\section*{Lattice parameter of a dilute substitutional alloy: elastic slope and Vegard slope}

\subsection*{1. Premises and conventions}

Solvent $A$ and solute $B$ have the same cubic crystal structure, with lattice parameters $a_A$ and $a_B$ when pure. The atomic fraction of $B$ is $c$.

\begin{itemize}
\item[P1.] Solutes sit at random on host sites. Their number is $n=cN$, where the number of sites $N$ is fixed.
\item[P2.] The host is an isotropic linear elastic continuum with bulk modulus $\kappa$ and shear modulus $\mu>0$. Its volume per atom is $\Omega$.
\item[P3.] A solute is an elastic sphere with the bulk modulus $\kappa'$ of pure $B$. It is bonded into a spherical hole of radius $r_A$, with $4\pi r_A^3/3=\Omega$. Its free radius is $r_A(1+\varepsilon)$, where
\begin{equation}
\varepsilon=\frac{a_B-a_A}{a_A},\qquad |\varepsilon|\ll 1 .
\label{eq:misfit}
\end{equation}
\item[P4.] The body is large and its outer surface is free of traction. As $c\to0$, the mean dilatation of a solute tends to that of a single solute in an unbounded host.
\end{itemize}

Tensile stress is positive. Displacements $\mathbf u$ are measured from the perfect host, and all strains are kept to first order in $\varepsilon$. The lattice parameter $a(c)$ is the period of the mean lattice, which spans the whole body.

\subsection*{2. From volume change to lattice parameter}

Let $\Delta V$ be the change of body volume per solute, at fixed $N$. The volume is then
\begin{equation}
V=N\Omega+n\,\Delta V=N\Omega\left(1+c\,\frac{\Delta V}{\Omega}\right).
\end{equation}
A random distribution in a cubic host gives an isotropic mean strain $\Delta a/a_A$. Since $N$ is fixed, $V$ scales as $a^3$, so $V=N\Omega(1+3\Delta a/a_A)$ to first order. Comparison gives
\begin{equation}
\frac{\Delta a}{a_A}=\frac{c}{3}\,\frac{\Delta V}{\Omega},
\qquad
\left.\frac{d\ln a}{dc}\right|_{c=0}=\frac13\,\frac{\Delta V}{\Omega}.
\label{eq:slopeDV}
\end{equation}
It remains to find $\Delta V$.

\subsection*{3. One solute in an unbounded host}

The displacement is radial, $\mathbf u=u(r)\hat{\mathbf r}$, hence free of curl. Equilibrium without body forces reduces to $(\kappa+\tfrac43\mu)\nabla(\nabla\cdot\mathbf u)=0$, that is,
\begin{equation}
\frac{d}{dr}\left[\frac1{r^2}\frac{d(r^2u)}{dr}\right]=0
\quad\Rightarrow\quad
u=Ar+\frac{C}{r^2}.
\label{eq:radial}
\end{equation}
The radial stress in the host is
\begin{equation}
\sigma_{rr}=\left(\kappa+\tfrac43\mu\right)\frac{du}{dr}+\left(\kappa-\tfrac23\mu\right)\frac{2u}{r}
=3\kappa A-\frac{4\mu C}{r^3}.
\label{eq:stress}
\end{equation}

\textbf{Host.} The displacement vanishes at infinity, so $A=0$. Write $u(r_A)=\eta r_A$. Then $C=\eta r_A^3$ and $\sigma_{rr}(r_A)=-4\mu\eta$.

\textbf{Solute.} Regularity at $r=0$ leaves $u=\eta r$. The free sphere already has the linear strain $\varepsilon$ relative to the hole, so its elastic strain is $\eta-\varepsilon$. Its stress is hydrostatic, $\sigma_{rr}=3\kappa'(\eta-\varepsilon)$. The shear modulus of the solute does not enter.

Continuity of traction at $r_A$ requires
\begin{equation}
3\kappa'(\varepsilon-\eta)=4\mu\eta
\quad\Rightarrow\quad
\eta=\frac{\varepsilon}{1+4\mu/3\kappa'} .
\label{eq:eta}
\end{equation}

\subsection*{4. Volume change of the free body}

In the field $C/r^2$ the host has no dilatation. The free outer surface adds a dilatation, which follows from the mean stress.

With zero traction outside, continuous tractions at the interfaces and $\partial_j\sigma_{ij}=0$ inside, the divergence theorem gives
\begin{equation}
0=\oint x_i\sigma_{ij}n_j\,dS=\int\partial_j(x_i\sigma_{ij})\,dV=\int\sigma_{ii}\,dV .
\label{eq:mean}
\end{equation}
Let $e=\nabla\cdot\mathbf u$. Then $\sigma_{ii}=3\kappa e$ in the host and $\sigma_{ii}=3\kappa'(e-3\varepsilon)$ in a solute. Since $\mathbf u$ is continuous, the total volume change is $\int e\,dV=n\,\Delta V$. By P4 each solute contributes $3\eta\,\Omega$ to this integral as $c\to0$, and the host contributes the rest. Equation \eqref{eq:mean}, divided by $3n$, becomes
\begin{equation}
\kappa\left(\Delta V-3\eta\Omega\right)+3\kappa'\Omega(\eta-\varepsilon)=0 .
\end{equation}
Replace $3\kappa'(\varepsilon-\eta)$ by $4\mu\eta$ from \eqref{eq:eta}:
\begin{equation}
\Delta V=3\eta\,\Omega\left(1+\frac{4\mu}{3\kappa}\right)
=3\varepsilon\,\Omega\,\frac{1+4\mu/3\kappa}{1+4\mu/3\kappa'} .
\label{eq:DV}
\end{equation}
The factor with $\kappa$ comes from the free surface. The factor with $\kappa'$ comes from the compliance of the solute.

\subsection*{5. Check: solute at the centre of a finite sphere}

Take one solute at the centre of a host sphere of outer radius $R$, and let $f=(r_A/R)^3$ and $g=C/r_A^3$. Continuity of displacement, continuity of traction and the free outer surface give, in this order,
\begin{equation}
A+g=\eta,\qquad
3\kappa A-4\mu g=3\kappa'(\eta-\varepsilon),\qquad
3\kappa A-4\mu fg=0 .
\label{eq:system}
\end{equation}
The third equation gives $A=4\mu fg/3\kappa$. The first then gives $\eta=g(1+4\mu f/3\kappa)$. Inserting both in the second yields
\begin{equation}
g=\frac{\varepsilon}{1+\dfrac{4\mu f}{3\kappa}+\dfrac{4\mu(1-f)}{3\kappa'}} .
\end{equation}
The surface strain is $u(R)/R=A+fg=fg(1+4\mu/3\kappa)$. The sphere has volume $\Omega/f$, so
\begin{equation}
\Delta V=3\,\frac{u(R)}{R}\,\frac{\Omega}{f}
=3\varepsilon\,\Omega\,
\frac{1+4\mu/3\kappa}{1+\dfrac{4\mu f}{3\kappa}+\dfrac{4\mu(1-f)}{3\kappa'}} .
\label{eq:finite}
\end{equation}
For $f\to0$ this is \eqref{eq:DV}. For $\kappa'=\kappa$ it gives $\Delta V=3\varepsilon\Omega$ at every $f$ between 0 and 1.

\subsection*{6. Comparison with Vegard's law}

Insert \eqref{eq:DV} in \eqref{eq:slopeDV}:
\begin{equation}
\boxed{\;
\left.\frac{d\ln a}{dc}\right|_{c=0}=q\,\varepsilon,
\qquad
q=\frac{1+4\mu/3\kappa}{1+4\mu/3\kappa'}
\;}
\label{eq:result}
\end{equation}
Vegard's law is the straight line $a_{\rm V}(c)=a_A+c(a_B-a_A)$. Its logarithmic slope at $c=0$ is $\varepsilon$. Hence $q$ is the ratio of the elastic slope to the Vegard slope, and
\begin{equation}
q-1=\frac{4\mu(\kappa'-\kappa)}{\kappa(3\kappa'+4\mu)} .
\label{eq:qm1}
\end{equation}

Consequences for $\varepsilon\neq0$:
\begin{itemize}
\item The two slopes agree if and only if $\kappa'=\kappa$. Equality of the shear moduli is not required.
\item A softer solute ($\kappa'<\kappa$) gives $q<1$, and a stiffer one gives $q>1$.
\item $q$ rises with $\kappa'$, from 0 for $\kappa'\to0$ to $1+4\mu/3\kappa$ for $\kappa'\to\infty$.
\end{itemize}

\textbf{The other end of the line.} Near $c=1$, $A$ is the solute and $B$ the host, with shear modulus $\mu'>0$. Apply the same premises with the roles exchanged. The fraction of solute is $1-c$ and the misfit is $(a_A-a_B)/a_B$, so
\begin{equation}
\left.\frac{da}{dc}\right|_{c=1}=q'(a_B-a_A),\qquad
q'-1=\frac{4\mu'(\kappa-\kappa')}{\kappa'(3\kappa+4\mu')} .
\label{eq:other}
\end{equation}
To first order in the respective solute fraction, the deviations from the line are
\begin{align}
a-a_{\rm V}&=c\,(q-1)(a_B-a_A) && (c\to0),\\
a-a_{\rm V}&=-(1-c)(q'-1)(a_B-a_A) && (c\to1).
\end{align}
By \eqref{eq:qm1} and \eqref{eq:other}, both have the sign of $(\kappa'-\kappa)(a_B-a_A)$. If the component with the larger lattice parameter is the softer one, the curve lies below Vegard's line near both ends.

\subsection*{7. Illustration: dilute Ag in Au}

Host $A$ is Au and solute $B$ is Ag, both fcc. The compiled room-temperature elastic constants (listed by D. N. Blaschke) are:

\begin{center}
\begin{tabular}{lccc}
 & $C_{11}$ (GPa) & $C_{12}$ (GPa) & $C_{44}$ (GPa)\\
Au & 192.44 & 162.98 & 42\\
Ag & 123.99 & 93.67 & not needed
\end{tabular}
\end{center}

\textbf{Bulk moduli.} An isotropic linear strain $\eta$ in a cubic crystal produces the hydrostatic stress $(C_{11}+2C_{12})\eta=3\kappa\eta$. Therefore $\kappa=(C_{11}+2C_{12})/3$, which gives
\begin{equation}
\kappa=173\ \text{GPa (Au)},\qquad \kappa'=104\ \text{GPa (Ag)}.
\end{equation}

\textbf{Shear modulus of the host.} P2 replaces the cubic host by an isotropic one. As its shear modulus take the Hill mean $\mu=(\mu_{\rm V}+\mu_{\rm R})/2$ of the Voigt and Reuss averages,
\begin{equation}
\mu_{\rm V}=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\mu_{\rm R}=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})} .
\end{equation}
For Au these are $\mu_{\rm V}=31.1$ GPa and $\mu_{\rm R}=24.1$ GPa, so $\mu=27.6$ GPa.

\textbf{Slope ratio.} Equation \eqref{eq:result} gives
\begin{equation}
q=\frac{1+4\mu/3\kappa}{1+4\mu/3\kappa'}=0.895 .
\end{equation}
With $\mu_{\rm V}$ or $\mu_{\rm R}$ in place of $\mu$, the ratio is 0.886 or 0.905. The ratio does not depend on the misfit. In this model the dilute slope is smaller in magnitude than the Vegard slope by 10.5 percent, because $\kappa'<\kappa$.

The elastic slope is compared with the Vegard slope in the plot of $q$ against the solute bulk modulus $\kappa'$, for a host of Au with $\kappa=173$ GPa. The shear modulus is held at the Voigt, Hill or Reuss value, 31.1, 27.6 or 24.1 GPa. All three curves cross the Vegard value $q=1$ at $\kappa'=\kappa$, so the choice of average changes the size of the deviation but not its sign.

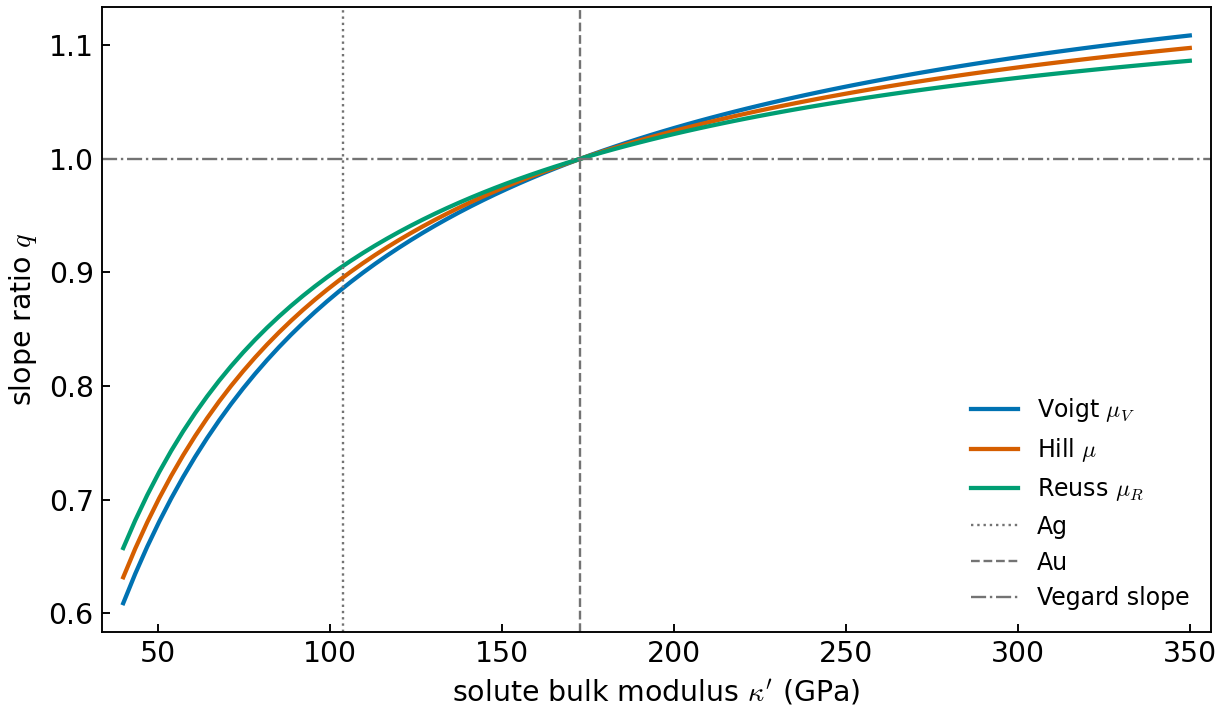

\textbf{Change of lattice parameter.} Take an assumed misfit $\varepsilon=0.002$ and a solute fraction $c=0.02$. To first order in $c$,
\begin{align}
\text{Vegard:}\quad & c\,\varepsilon=40.0\ \text{parts per million},\\
\text{elastic:}\quad & c\,q\,\varepsilon=35.8\ \text{parts per million},\\
\text{deviation:}\quad & c\,(q-1)\,\varepsilon=-4.18\ \text{parts per million}.
\end{align}
These three strains belong to the model with the assumed misfit. For this positive $\varepsilon$ and softer solute, the lattice parameter lies below Vegard's line.